# Plasma slope reversal at a weakly injecting anode

## Statement

A p-i-n diode carries the current density $J>0$ from anode to cathode. The coordinate $x$ points the same way, and $x=0$ is the edge of the electron–hole plasma at the anode junction. The plasma is neutral, with electron density $n$ equal to hole density $p$, and $n_0=n(0)$. The elementary charge is $q>0$, and $J_n$ and $J_p$ are the electron and hole parts of $J$, both counted positive along $x$. Then

$$
qD_a\left.\frac{dn}{dx}\right|_{0}=q\,h_p\,n_0^2-\beta J,\qquad \beta=\frac{\mu_n}{\mu_n+\mu_p}. \tag{1}
$$

Here $\mu_n,\mu_p$ are the mobilities in the plasma, $T$ is the temperature, and the ambipolar diffusion constant is

$$
D_a=\frac{2k_BT}{q}\,\frac{\mu_n\mu_p}{\mu_n+\mu_p}. \tag{2}
$$

The coefficient $h_p$ measures the electron leakage into the anode. For an anode layer of thickness $w$, hole density $p_e$, electron diffusion constant $D_e$ and electron diffusion length $L_e$, ending at an ohmic contact,

$$
h_p=\frac{D_e}{p_eL_e}\coth\frac{w}{L_e}. \tag{3}
$$

**Reversal.** The plasma density rises away from the anode if and only if the electron leakage exceeds the ambipolar electron share of the current, $q h_pn_0^2>\beta J$. Two equivalent forms are

$$
n_0>n_*=\sqrt{\frac{\beta J}{q h_p}},\qquad \frac{J_p(0)}{J}<\frac{\mu_p}{\mu_n+\mu_p}.
$$

The second form follows from $J_p(0)=J-qh_pn_0^2$. It states what weak injection means here: the anode supplies a smaller fraction of hole current than the holes would carry by drift in a flat plasma.

**Effect of damage.** Implantation damage is represented by a shorter $L_e$ at fixed $D_e$, $p_e$ and $w$. With $z=w/L_e$, equation (3) reads $h_p=(D_e/p_ew)\,z\coth z$, and

$$
\frac{d}{dz}(z\coth z)=\frac{\sinh z\cosh z-z}{\sinh^2 z}>0\quad(z>0),
$$

because $\sinh z\cosh z=\tfrac12\sinh 2z>z$. Damage therefore raises $h_p$ and lowers $n_*$ at fixed $J$.

## First derivation: transport equations

**Junction.** Let the electrostatic potential in the anode layer lie below that of the plasma edge by $\psi$. Each carrier type is in Boltzmann equilibrium across the thin junction, and the two sides have the same band gap and densities of states. With the depth $s$ measured from the junction into the anode, the electron density $n_e(s)$ and the hole density there obey

$$
n_e(0)=n_0e^{-q\psi/k_BT},\qquad p_e=n_0e^{q\psi/k_BT}.
$$

The product is free of $\psi$:

$$
n_e(0)=\frac{n_0^2}{p_e}. \tag{4}
$$

Injection is low inside the anode, so $p_e$ keeps its value set by the acceptors. The equilibrium density product $n_i^2$ is set to zero.

**Leakage.** Electrons in the anode move by diffusion and recombine with lifetime $\tau_e$, where $L_e^2=D_e\tau_e$. In steady state

$$
D_e\frac{d^2n_e}{ds^2}=\frac{n_e}{\tau_e},\qquad n_e(w)=0,
$$

which has the solution

$$
n_e(s)=n_e(0)\,\frac{\sinh[(w-s)/L_e]}{\sinh(w/L_e)}.
$$

The particle flux into the anode is $-D_e\,dn_e/ds$ at $s=0$. It runs along $-x$ and carries negative charge, so its current is positive along $x$. No carriers recombine within the junction, hence this current equals the electron current at the plasma edge:

$$
J_n(0)=\frac{qD_e}{L_e}\coth\frac{w}{L_e}\;n_e(0)=q\,h_p\,n_0^2, \tag{5}
$$

with $h_p$ from (3).

**Plasma.** With electric field $E$ and $n=p$, drift and diffusion give

$$
J_n=q\mu_nnE+qD_n\frac{dn}{dx},\qquad
J_p=q\mu_pnE-qD_p\frac{dn}{dx}.
$$

Adding them and solving for the drift term yields

$$
qnE=\frac{J-q(D_n-D_p)\,dn/dx}{\mu_n+\mu_p}.
$$

Inserted into $J_n$, this gives

$$
J_n=\beta J+q\left[D_n-\frac{\mu_n(D_n-D_p)}{\mu_n+\mu_p}\right]\frac{dn}{dx}
=\beta J+q\,\frac{\mu_nD_p+\mu_pD_n}{\mu_n+\mu_p}\,\frac{dn}{dx}.
$$

The Einstein relations $D_n=\mu_nk_BT/q$ and $D_p=\mu_pk_BT/q$ turn the last fraction into $D_a$ of (2). Thus

$$
J_n=\beta J+qD_a\frac{dn}{dx}. \tag{6}
$$

Equating (5) and (6) at $x=0$ gives (1). Since $D_a>0$, the sign of the slope is the sign of $qh_pn_0^2-\beta J$. ∎

## Second derivation: two minimum principles

This route finds the leakage and the division of the current as minima.

**Leakage as a minimum.** Write $n_e(s)=n_e(0)\,u(s)$ with $u(0)=1$ and $u(w)=0$, and consider

$$
\mathcal F[u]=D_e\int_0^w\left[\left(\frac{du}{ds}\right)^2+\frac{u^2}{L_e^2}\right]ds.
$$

Its stationarity condition is the steady balance of diffusion and recombination, $u''=u/L_e^2$. The functional is strictly convex, so the steady state is its minimum. Multiplying the balance by $D_eu$ and integrating by parts gives, for the steady state,

$$
\mathcal F[u]=-D_eu'(0).
$$

The minimum is therefore the particle flux into the anode per unit $n_e(0)$.

To find it, set $\kappa(s)=L_e^{-1}\coth[(w-s)/L_e]$. Then $\kappa^2-\kappa'=L_e^{-2}$, and for any admissible $u$

$$
u'^2+\frac{u^2}{L_e^2}=(u'+\kappa u)^2-\frac{d}{ds}(\kappa u^2).
$$

At the contact the boundary term vanishes: the Cauchy–Schwarz inequality gives $u(s)^2\le(w-s)\int_s^wu'^2\,ds'$, the integral tends to zero as $s\to w$, and $\kappa(s)(w-s)\to1$. Integration leaves

$$
\mathcal F[u]=D_e\kappa(0)+D_e\int_0^w(u'+\kappa u)^2ds\;\ge\;\frac{D_e}{L_e}\coth\frac{w}{L_e}.
$$

Equality holds for $u'=-\kappa u$. Its solution with $u(0)=1$ is proportional to $\sinh[(w-s)/L_e]$ and meets $u(w)=0$, so the bound is reached.

The density $n_e(0)$ follows from the quasi-Fermi energies. Each of them is constant across the junction, so their separation is the same on both sides. For nondegenerate carriers this separation is the band gap plus $k_BT\ln(np/N_cN_v)$, where $N_c$ and $N_v$ are the effective densities of states. Equal gaps and equal $N_cN_v$ make the product $np$ equal on both sides: $n_e(0)p_e=n_0^2$. With no recombination in the junction, $J_n(0)$ is $q\,n_e(0)$ times the minimum, which is $qh_pn_0^2$ with (3).

**Division of the current as a minimum.** The plasma has the partial conductivities $\sigma_n=q\mu_nn$ and $\sigma_p=q\mu_pn$. Onsager's principle of least dissipation applies to linear isothermal transport: at given forces, the fluxes minimise half the dissipated power minus the power delivered by the forces.

The field delivers $EJ$ per volume. The chemical force on either carrier is $-(k_BT/n)\,dn/dx$. The particle fluxes are $-J_n/q$ for electrons and $J_p/q$ for holes, so diffusion delivers

$$
\frac{k_BT}{qn}\frac{dn}{dx}\,(J_n-J_p).
$$

At fixed total current $J_p=J-J_n$, and the field term $EJ$ is the same for every division. The function to be minimised over $J_n$ is

$$
\mathcal R(J_n)=\frac{J_n^2}{2\sigma_n}+\frac{(J-J_n)^2}{2\sigma_p}-\frac{k_BT}{qn}\frac{dn}{dx}\,(2J_n-J).
$$

Its second derivative $1/\sigma_n+1/\sigma_p$ is positive, so the zero of the first derivative is the minimum:

$$
\frac{J_n}{\sigma_n}-\frac{J-J_n}{\sigma_p}=\frac{2k_BT}{qn}\frac{dn}{dx}.
$$

Multiplication by $\sigma_n\sigma_p/(\sigma_n+\sigma_p)$ gives

$$
J_n=\frac{\sigma_n}{\sigma_n+\sigma_p}J+\frac{\sigma_n\sigma_p}{\sigma_n+\sigma_p}\,\frac{2k_BT}{qn}\frac{dn}{dx}
=\beta J+qD_a\frac{dn}{dx}.
$$

At $x=0$ the left side is the minimum leakage $qh_pn_0^2$, and (1) follows again. ∎

## What each route assumes

| Point | Transport equations | Minimum principles |
|---|---|---|
| Plasma | $n=p$, background doping set to zero | the same |
| Carrier currents | drift and diffusion, no mutual drag | linear, isothermal, diagonal conductivities |
| Einstein relations | used in the last step, to obtain (2) | contained in the chemical forces and conductivities |
| Junction | Boltzmann equilibrium of each carrier | constant quasi-Fermi energies, nondegenerate carriers |
| Anode electrons | steady linear diffusion equation, solved for its profile | the same balance, expressed as a convex minimum |

Both routes also take one-dimensional flow, equal gaps and equal $N_cN_v$ across the junction, no recombination in the junction, low injection in the anode, an ohmic contact and $n_i^2=0$.

## Consequence for a whole diode

Equation (1) contains $n_0$, which the other end of the diode helps to set. Let the plasma extend to $x=W$, without recombination inside it and with uniform mobilities. At the cathode let the hole leakage be $J_p(W)=qh_nn_W^2$, where $n_W=n(W)$.

Without recombination $J_n$ is constant. Write it as $J_n=gJ$. By (6) the profile is linear, and the two ends give

$$
n_0=\sqrt{\frac{gJ}{qh_p}},\qquad n_W=\sqrt{\frac{(1-g)J}{qh_n}},\qquad n_W-n_0=\frac{WJ}{qD_a}(g-\beta).
$$

Division by $\sqrt{J/(qh_p)}$ leaves one equation for $g$:

$$
\sqrt{(1-g)\frac{h_p}{h_n}}-\sqrt g=\Lambda\,(g-\beta),\qquad \Lambda=\frac{W}{D_a}\sqrt{\frac{Jh_p}{q}}. \tag{7}
$$

Between $g=0$ and $g=1$ the left side falls and the right side rises. The left side is the larger at $g=0$ and the smaller at $g=1$, so there is one root. It lies above $\beta$ precisely when the left side is positive at $g=\beta$. Since $\beta/(1-\beta)=\mu_n/\mu_p$, this means

$$
\boxed{\;\frac{dn}{dx}>0\iff \frac{h_p}{h_n}>\frac{\mu_n}{\mu_p}\;} \tag{8}
$$

Under these premises neither the current nor the length of the plasma affects the sign of the slope.

## Worked case: a model 4H-SiC diode

The diode has $T=$ 300 K, $J=$ 100 A/cm² and $W=$ 0.006 cm. The assumed plasma mobilities are $\mu_n=$ 800 and $\mu_p=$ 100 cm²/(V s). They give $\beta=$ 0.889 and $D_a=$ 4.60 cm²/s. The assumed cathode coefficient is $h_n=$ 5 × 10⁻¹⁵ cm⁴/s.

The aluminium-implanted anode has the assumed values $w=$ 500 nm, $p_e=$ 5 × 10¹⁸ cm⁻³ and $D_e=$ 2.5 cm²/s. Two assumed diffusion lengths represent a damaged and a less damaged layer. Equations (3) and (7) then yield:

| Quantity | Damaged | Less damaged |
|---|---|---|
| $L_e$ (nm) | 50 | 1000 |
| $h_p$ (cm⁴/s) | 1.00 × 10⁻¹³ | 1.08 × 10⁻¹⁴ |
| $g=J_n/J$ | 0.919 | 0.812 |
| $n_*$ (cm⁻³) | 7.45 × 10¹⁶ | 2.26 × 10¹⁷ |
| $n_0$ (cm⁻³) | 7.57 × 10¹⁶ | 2.16 × 10¹⁷ |
| $n_W$ (cm⁻³) | 1.00 × 10¹⁷ | 1.53 × 10¹⁷ |
| $dn/dx$ (cm⁻⁴) | 4.12 × 10¹⁸ | −1.05 × 10¹⁹ |

The damaged anode has $n_0>n_*$ and a density that rises toward the cathode. The less damaged anode has $n_0<n_*$ and a falling density.

The crossover length $L_*$ follows from setting $h_p=h_n\mu_n/\mu_p$ in (3):

$$
\frac{1}{L_*}\coth\frac{w}{L_*}=\frac{\mu_n}{\mu_p}\,\frac{h_np_e}{D_e}.
$$

In this model $L_*=$ 125 nm. Because $h_p$ falls as $L_e$ grows, a shorter diffusion length gives the reversed slope and a longer one the ordinary slope.

The electron diffusion length $L_e$ in the anode is varied from 50 to 1000 nm in the plot of the plasma slope $dn/dx$, for $J=$ 100 A/cm² and for a quarter and four times this current density, with all other parameters held at the values of the worked case. The three curves cross zero together at $L_*=$ 125 nm: the current changes the steepness of the profile but not the sign of its slope.

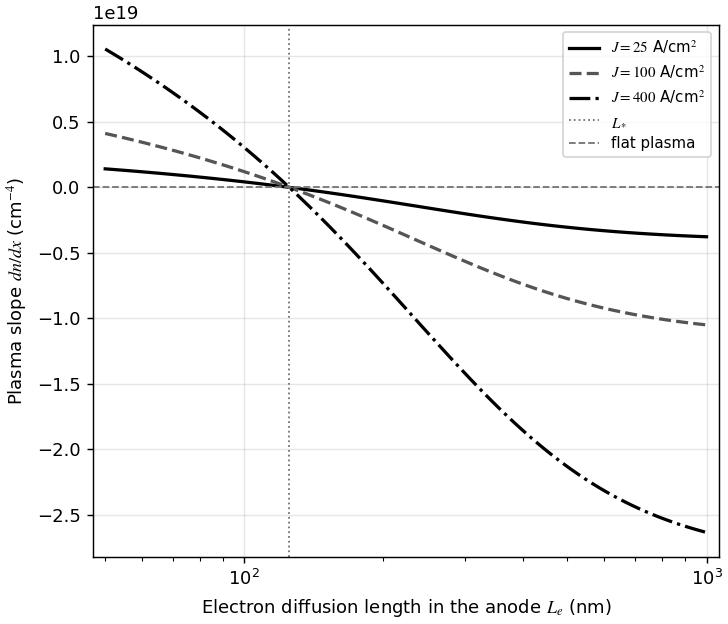

Two premises can be tested with the computed densities. In both cases the electron density at the anode side of the junction, $n_0^2/p_e$, is less than 1/100 of $p_e$, consistent with low injection. For the equilibrium product, take the 4H-SiC band gap 3.26 eV (compiled value, Deguchi 2016; temperature not stated) at the diode temperature, with assumed effective densities of states $N_c=$ 2 × 10¹⁹ cm⁻³ and $N_v=$ 2 × 10¹⁹ cm⁻³. Then $n_i^2=N_cN_v\exp(-E_g/k_BT)$, where $E_g$ is the gap, and $n_i^2/n_0^2=$ 1.20 × 10⁻⁵⁰ in the damaged diode.